# How the ideality factor of an Au/oxide/n-Si contact responds to changes

**Student:** The problem gives gold on n-type silicon, with a 1 nm oxide between them and states at the oxide–silicon interface. It asks for the sign and size of the change in the ideality factor $n$ when the state densities, the oxide thickness, the doping, the bias or the metal is changed. More states pin the barrier more firmly. Shouldn't they then push $n$ toward 1?

**Lecturer:** Under bias there are two Fermi levels, and the sign depends on which of them the states follow. To see that, we need the charge balance of the contact.

## The model

**Lecturer:** Let $q$ be the elementary charge and $v_T=k_BT/q$. A forward bias $V>0$ puts the electron Fermi level of the silicon, $E_{Fs}$, above that of the metal, $E_{Fm}$, by $qV$. We take $E_{Fs}$ to be flat up to the interface, with no series resistance. The barrier $q\phi_b$ is the height of the conduction-band edge at the interface above $E_{Fm}$. The band bending $\psi$ is positive in depletion, and in the neutral bulk the band edge lies $q\xi$ above $E_{Fs}$. Then

$$\phi_b=\psi+V+\xi,\qquad \xi=v_T\ln\frac{N_c}{N}.\tag{1}$$

Here $N$ is the uniform density of fully ionised donors, $N_c$ is the effective density of conduction states, and the bulk is nondegenerate.

We use the depletion approximation, with no electrons or holes in a layer of width $W$. Poisson's equation gives $\psi=qNW^2/2\varepsilon_s$, where $\varepsilon_s$ is the absolute permittivity of the silicon. The depletion charge and capacitance, per unit area like all charges and capacitances here, are

$$Q_d=\gamma\sqrt{\psi},\qquad C_d=\frac{dQ_d}{d\psi}=\frac{\gamma}{2\sqrt{\psi}}=\frac{\varepsilon_s}{W},\qquad \gamma=\sqrt{2q\varepsilon_sN}.\tag{2}$$

**Student:** And how does an interface state choose between two Fermi levels?

**Lecturer:** That is a premise. We divide the states into two classes, both lying in the oxide–silicon plane. A density $D_m$ is in equilibrium with the metal, and a density $D_s$ with the silicon. Both are counted per unit area and unit energy, spin included, and are independent of energy and bias. Each class is neutral when its own Fermi level lies $q\phi_0$ below the conduction-band edge at the interface.

**Student:** The occupation isn't a step at room temperature. Doesn't that bring in $T$?

**Lecturer:** Shift a Fermi function by $\delta E$, and the area between the old and new curves is $\delta E$ at any temperature. We take the constant density to extend over the whole range in which the occupation varies, so the shift adds $D\,\delta E$ electrons. With $C_m=q^2D_m$ and $C_s=q^2D_s$, the two classes carry the charges

$$Q_m=C_m(\phi_b-\phi_0),\qquad Q_s=C_s(\phi_b-V-\phi_0).\tag{3}$$

The oxide has thickness $d$, absolute permittivity $\varepsilon_i$ and capacitance $C_i=\varepsilon_i/d$. It contains no charge, and we include no further interface dipole. Write $\phi_{SM}=(\Phi_M-\chi)/q$ for the Schottky–Mott barrier, with $\Phi_M$ the work function of the metal and $\chi$ the electron affinity of the semiconductor. The potential of the silicon surface relative to the metal surface is then $V_i=\phi_{SM}-\phi_b$. Gauss's law sets $C_iV_i$ equal to all the charge on the silicon side:

$$C_i(\phi_{SM}-\phi_b)=Q_d+C_m(\phi_b-\phi_0)+C_s(\phi_b-V-\phi_0).\tag{4}$$

## From the charge balance to the ideality factor

**Student:** That is electrostatics. Where is the current?

**Lecturer:** We assume thermionic emission of electrons over the barrier, without image-force lowering, followed by passage through the oxide with a transmission independent of bias. Current through the interface states is left out. With a constant prefactor $J_*$ that contains the transmission,

$$J=J_*\,e^{-\phi_b/v_T}\left(e^{V/v_T}-1\right).$$

We define the local ideality factor by

$$\frac1n=v_T\frac{d}{dV}\ln\frac{J}{1-e^{-V/v_T}}=1-\frac{d\phi_b}{dV}=-\frac{d\psi}{dV},\tag{5}$$

where the last step uses (1). So $1/n$ is the fraction of a small bias step that goes into lowering the band bending.

Now differentiate (4) with respect to $V$, writing $\phi_b'=d\phi_b/dV$ and using $d\psi/dV=\phi_b'-1$:

$$-C_i\phi_b'=(C_d+C_s)(\phi_b'-1)+C_m\phi_b'.$$

Introduce $A=C_i+C_m$, $B=C_d+C_s$ and $C_\Sigma=A+B$. Then $\phi_b'=B/C_\Sigma$, and (5) gives

$$n=\frac{C_\Sigma}{A}=1+\frac{B}{A}=1+\frac{(d/\varepsilon_i)\,(\varepsilon_s/W+q^2D_s)}{1+q^2D_m\,d/\varepsilon_i}.\tag{6}$$

**Student:** Both classes sit in the same plane and hold the same kind of charge. Why does one land in the numerator and the other in the denominator?

**Lecturer:** Follow a forward step. The band bending falls, so the depletion layer loses positive charge. The interface levels move down relative to $E_{Fs}$, so the states tied to the silicon take up electrons. Both effects reduce $V_i$ and therefore raise $\phi_b$, and that rise is the part of the step lost to the current. But a rising $\phi_b$ lifts the interface levels relative to $E_{Fm}$. The states tied to the metal give up electrons, restore some positive charge and oppose the rise.

## The reference contact

**Student:** To get a size from (6) I need $W$, and $W$ depends on the barrier.

**Lecturer:** Insert (1) and (2) into (4). The result is $K\psi+\gamma\sqrt\psi=G$, with

$$K=C_i+C_m+C_s,$$

$$G=C_i(\phi_{SM}-V-\xi)+C_m(\phi_0-V-\xi)+C_s(\phi_0-\xi).$$

The left side increases from zero with $\psi$. For $G>0$ there is therefore one depleted solution,

$$\psi=\left(\frac{\sqrt{\gamma^2+4KG}-\gamma}{2K}\right)^2.\tag{7}$$

Take $T$ = 300 K, $N$ = 10¹⁶ $\mathrm{cm^{-3}}$ and $V$ = 0.1 V. We use three compiled values: the work function of Au(111), 5.33 eV (Patra 2017), the static dielectric constant of silicon, 11.7 (Ioffe Institute), and its band gap, $E_g$ = 1.12 eV (Wing 2021).

The rest are assumed parameters. The oxide has relative permittivity 4, the electron affinity is 4.0 eV, $N_c$ = 3 × 10¹⁹ $\mathrm{cm^{-3}}$ and $\phi_0$ = 0.6 V. The assumed state densities are $D_m$ = 5 × 10¹³ and $D_s$ = 2 × 10¹³, both in $\mathrm{cm^{-2}\,eV^{-1}}$. Every result below thus belongs to this model contact.

Equation (7) gives $\psi$ = 0.487 V, so $\phi_b$ = 0.794 V and $W$ = 251 nm. The four capacitances are:

| Capacitance | Value in $\mu\mathrm{F/cm^2}$ | Part of |
|---|---|---|
| oxide, $C_i$ | 3.54 | $A$ |
| metal-tied states, $C_m$ | 8.01 | $A$ |
| silicon-tied states, $C_s$ | 3.20 | $B$ |
| depletion layer, $C_d$ | 0.0413 | $B$ |

The reference ideality factor is $n$ = 1.281.

## Predictions by reasoning

**Lecturer:** Each change starts from this reference. For the first five, keep $W$ frozen. Change 1: double $D_m$.

**Student:** The denominator grows, so $n$ falls. Does $n-1$ halve?

**Lecturer:** It falls by less, because the oxide's share of the denominator stays the same. The factor on $n-1$ is $A/(A+C_m)$ = 0.591, so we predict a change $\delta n$ = −0.115. As $D_m$ grows without bound, $n$ tends to 1. Your opening argument holds for this class of states.

**Student:** Change 2 is to double $D_s$. The numerator gains $C_s$, so $n$ rises by $C_s/A$ = 0.277. At frozen $W$ the rise is linear in $D_s$ and has no upper limit. But these states pin too, don't they?

**Lecturer:** They pin the band edge to $E_{Fs}$, which means that they hold $\psi$ fixed. By (5), the forward current needs $\psi$ to fall.

**Student:** Then for change 3 I double both densities. Do the two effects cancel?

**Lecturer:** Multiply both by $\lambda$ and differentiate:

$$\frac{d}{d\lambda}\,\frac{C_d+\lambda C_s}{C_i+\lambda C_m}=\frac{C_sC_i-C_dC_m}{(C_i+\lambda C_m)^2}.$$

They cancel when $D_s/D_m=C_d/C_i$. Here $D_s/D_m$ = 0.400 exceeds $C_d/C_i$ = 0.0117, so $n$ rises. Setting $\lambda=2$ predicts $\delta n$ = +0.0488. For large $\lambda$, $n$ approaches $1+D_s/D_m$ = 1.40.

Change 4 keeps the total number of states and exchanges the two densities.

**Student:** Then $C_\Sigma$ stays the same while $A$ drops from $C_i+C_m$ to $C_i+C_s$. Since $n=C_\Sigma/A$, it rises, by 0.913. Each state that changes sides leaves the denominator of $B/A$ and joins the numerator.

Change 5 is to double the oxide thickness. There is a factor $d$ in front of the numerator of (6), so shouldn't $n-1$ double? And shouldn't a change in the oxide's transmission show up as well?

**Lecturer:** The transmission sits in $J_*$, and a factor independent of bias drops out of the logarithmic derivative (5). As for the factor $d$, it appears in the denominator too. Doubling $d$ halves $C_i$ and multiplies $n-1$ by

$$\frac{C_i+C_m}{C_i/2+C_m}.$$

That equals 2 when $D_m=0$. With our densities it is 1.18, and the prediction is $\delta n$ = +0.0509. Even as $C_i\to0$, the value at frozen $W$ goes no higher than $1+B/C_m$ = 1.41.

**Student:** What if the thicker oxide cuts some states off from the metal?

**Lecturer:** That would be a second change, since change 5 holds both densities fixed. Moving states from the metal's class to the silicon's lowers $A$ at fixed $C_\Sigma$, as in change 4, so it would add to the rise.

**Student:** Change 6 is ten times the doping. The doping appears in (6) through $W$, so I can't freeze that. If I freeze $\psi$ instead, (2) multiplies $C_d$ by $\sqrt{10}$. Does $n-1$ grow by that factor?

**Lecturer:** It would for $D_s=0$. Here $C_d$ makes up 1.27 percent of $B$, and the prediction is $\delta n=(\sqrt{10}-1)\,C_d/A$ = +0.00772.

Change 7 raises the bias to 0.3 V. It too acts through $C_d$, and at fixed doping (2) gives

$$\delta C_d=-\frac{C_d}{2\psi}\,\delta\psi.\tag{8}$$

**Student:** The band bending falls at the rate $1/n$, the depletion layer narrows and $C_d$ grows. So

$$\frac{dn}{dV}=\frac{C_d}{2\psi nA}>0,$$

and a linear extrapolation gives $\delta n$ = +5.72 × 10⁻⁴.

Change 8 replaces gold by a model metal whose work function is lower by 0.5 eV. The work function isn't in (6) at all. Can it do anything?

**Lecturer:** It moves the barrier, and $W$ follows. Differentiate (4) with respect to $\phi_{SM}$ at fixed bias. This gives the pinning factor $S$, and (8) then gives the response of $n$:

$$S\equiv\frac{\partial\phi_b}{\partial\phi_{SM}}=\frac{C_i}{C_\Sigma},\qquad \frac{\partial n}{\partial\phi_{SM}}=-\frac{C_dS}{2\psi A}.\tag{9}$$

The reference contact has $S$ = 0.239. To first order, the lower work function reduces the barrier by 0.120 V and changes $n$ by +4.39 × 10⁻⁴.

## Does freezing the depletion width decide the signs?

**Student:** I object to the first five predictions. You have just used the fact that moving the barrier moves $W$. Adding states or thickening the oxide moves the barrier too. Could that reverse a sign?

**Lecturer:** It can, under a condition we can derive. Vary the capacitances in (4) at fixed bias, doping and metal, so that $\delta\phi_b=\delta\psi$:

$$C_\Sigma\,\delta\psi=V_i\,\delta C_i-(\phi_b-\phi_0)\,\delta C_m-(\phi_b-V-\phi_0)\,\delta C_s.$$

Combine this with (8) and with $\delta n=\delta B/A-B\,\delta A/A^2$. With the abbreviation $\eta=C_d/(2\psi nB)$, the full derivatives are

$$\frac{\partial n}{\partial C_m}=-\frac{B}{A^2}\Big[1-\eta\,(\phi_b-\phi_0)\Big],\tag{10}$$

$$\frac{\partial n}{\partial C_s}=\frac1A\left[1+\frac{C_d\,(\phi_b-V-\phi_0)}{2\psi\,C_\Sigma}\right],\tag{11}$$

$$\frac{\partial n}{\partial C_i}=-\frac{B}{A^2}\Big[1+\eta V_i\Big].\tag{12}$$

Freezing $W$ amounts to replacing each square bracket by 1.

Since $C_d\le B$ and $n>1$, we have $\eta<1/(2\psi)$. Metal-tied states therefore lower $n$ whenever $\phi_b-\phi_0<2\psi$. Since $C_d<C_\Sigma$, silicon-tied states raise $n$ whenever $|\phi_b-V-\phi_0|<2\psi$. A thicker oxide raises $n$ whenever $V_i>0$. The reference contact meets all three conditions, and its brackets in (10), (11) and (12) are 0.9980, 1.0003 and 1.0055.

**Student:** Those conditions are sufficient. Can a bracket really turn negative?

**Lecturer:** Set $D_s=0$, so that $B=C_d$, and raise the bias to 0.52 V. Equation (7) gives $\psi$ = 0.0953 V, while $\phi_b-\phi_0$ = 0.222 V. The bracket in (10) is now −0.16. Extra metal-tied states pull the barrier down and take away part of the remaining band bending. The fractional growth of $C_d$ then exceeds that of $A$, and $n$ rises. So the rule that metal-tied states lower $n$ holds at fixed $W$, and at fixed bias it holds when $\eta(\phi_b-\phi_0)<1$.

## The calculation

**Lecturer:** Now freeze nothing. For each change, recompute $\xi$, $\gamma$, $K$ and $G$, solve for $\psi$ with (7), and put the new $C_d$ into (6). The reference value to subtract is $n$ = 1.281.

| Change | Predicted $\delta n$ | Calculated $\delta n$ | $\phi_b$ (V) | $\psi$ (V) |
|---|---|---|---|---|
| reference | 0 | 0 | 0.794 | 0.487 |
| 1. $D_m$ doubled | −0.115 | −0.115 | 0.726 | 0.419 |
| 2. $D_s$ doubled | +0.277 | +0.277 | 0.777 | 0.470 |
| 3. both doubled | +0.0488 | +0.0489 | 0.723 | 0.416 |
| 4. densities exchanged | +0.913 | +0.912 | 0.827 | 0.520 |
| 5. $d$ doubled | +0.0509 | +0.0512 | 0.721 | 0.414 |
| 6. $N$ ten times larger | +0.00772 | +0.00715 | 0.788 | 0.540 |
| 7. bias 0.3 V | +5.72 × 10⁻⁴ | +7.61 × 10⁻⁴ | 0.838 | 0.331 |
| 8. $\Phi_M$ lower by 0.5 eV | +4.39 × 10⁻⁴ | +5.41 × 10⁻⁴ | 0.675 | 0.368 |

**Student:** All eight signs agree, and the first five sizes agree to within one percent. But the doping prediction is too high, and the last two are too low. Why?

**Lecturer:** For the doping we froze $\psi$. The table shows that it rises, because $\xi$ falls by more than the barrier does. That takes back part of the growth of $C_d$. Differentiating $K\psi+\gamma\sqrt\psi=G$ gives

$$\frac{\partial\psi}{\partial\ln N}=\frac{Kv_T-Q_d/2}{C_\Sigma}<v_T,\qquad \frac{\partial n}{\partial\ln N}=\frac{C_d}{2A}\left(1-\frac1\psi\frac{\partial\psi}{\partial\ln N}\right),$$

so more doping raises $n$ whenever $\psi>v_T$.

In changes 7 and 8 we followed the tangent to $C_d\propto\psi^{-1/2}$, and that curve steepens as $\psi$ falls. Keep the linear estimates of $\delta\psi$ but put them into the inverse square root itself, and both predictions come within one percent of the calculated changes.

**Student:** We also assumed a depleted surface without holes. Is each row consistent with that?

**Lecturer:** The smallest band bending in the table is 12.8 times $v_T$. For the holes, let them follow the metal's Fermi level, so that their density at the interface is $N_v\exp[-(E_g-q\phi_b)/k_BT]$. With an assumed effective density of valence states $N_v$ = 10¹⁹ $\mathrm{cm^{-3}}$, the highest barrier in the table gives a hole density of 1.8 percent of the donor density.

## Pinning and ideality

**Student:** Then what does strong pinning tell me about $n$?

**Lecturer:** It sets an upper bound. Multiply (6) by the pinning factor in (9), both taken at the same bias:

$$nS=\frac{C_i}{C_i+C_m},\qquad\text{so}\qquad 1<n\le\frac1S.$$

The upper bound is reached when $D_m=0$. For the reference contact it is $1/S$ = 4.18, and stronger pinning raises it. In change 3, $S$ falls from 0.239 to 0.136 while $n$ rises from 1.28 to 1.33.

**Student:** And at zero bias, (4) contains the two densities through their sum. So the reference contact and the exchanged one of change 4 have the same zero-bias barrier, 0.772 V, and the same zero-bias pinning factor.

**Lecturer:** Yes, and at 0.1 V their ideality factors are 1.28 and 2.19. The zero-bias barrier and pinning factor respond to the sum $D_m+D_s$. The ideality factor responds to how that sum is divided between the states that follow the metal and those that follow the silicon.

Two curves of $n-1$ rise and one falls, although the added states pin the barrier more firmly along all three. Each starts from the reference contact and multiplies $D_s$, $D_m$ or both by $\lambda$, with $\psi$ recomputed from (7) at fixed $d$ = 1 nm, $N$ = 10¹⁶ $\mathrm{cm^{-3}}$ and $V$ = 0.1 V. Silicon-tied states raise $n-1$ almost in proportion to $\lambda$, metal-tied states drive it toward zero, and with both scaled it levels off toward $D_s/D_m$ = 0.400.

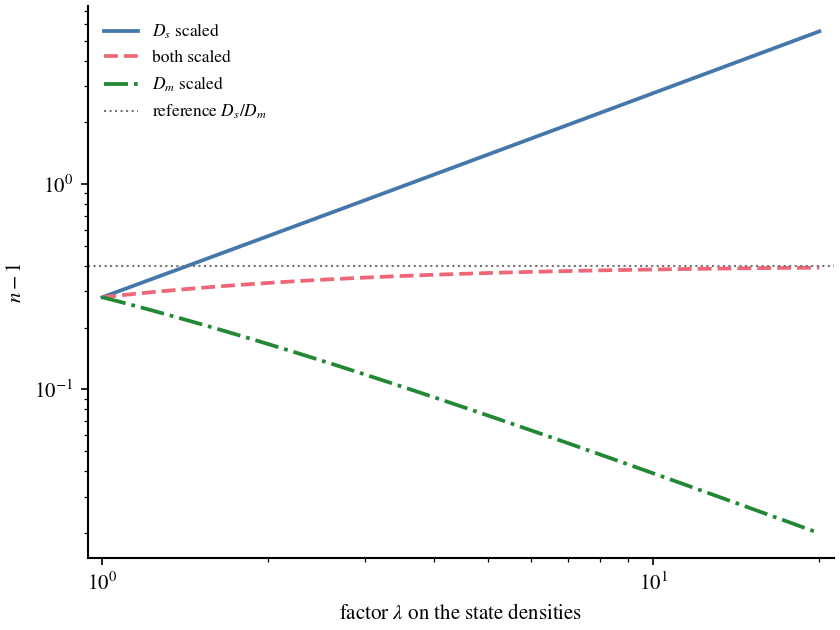

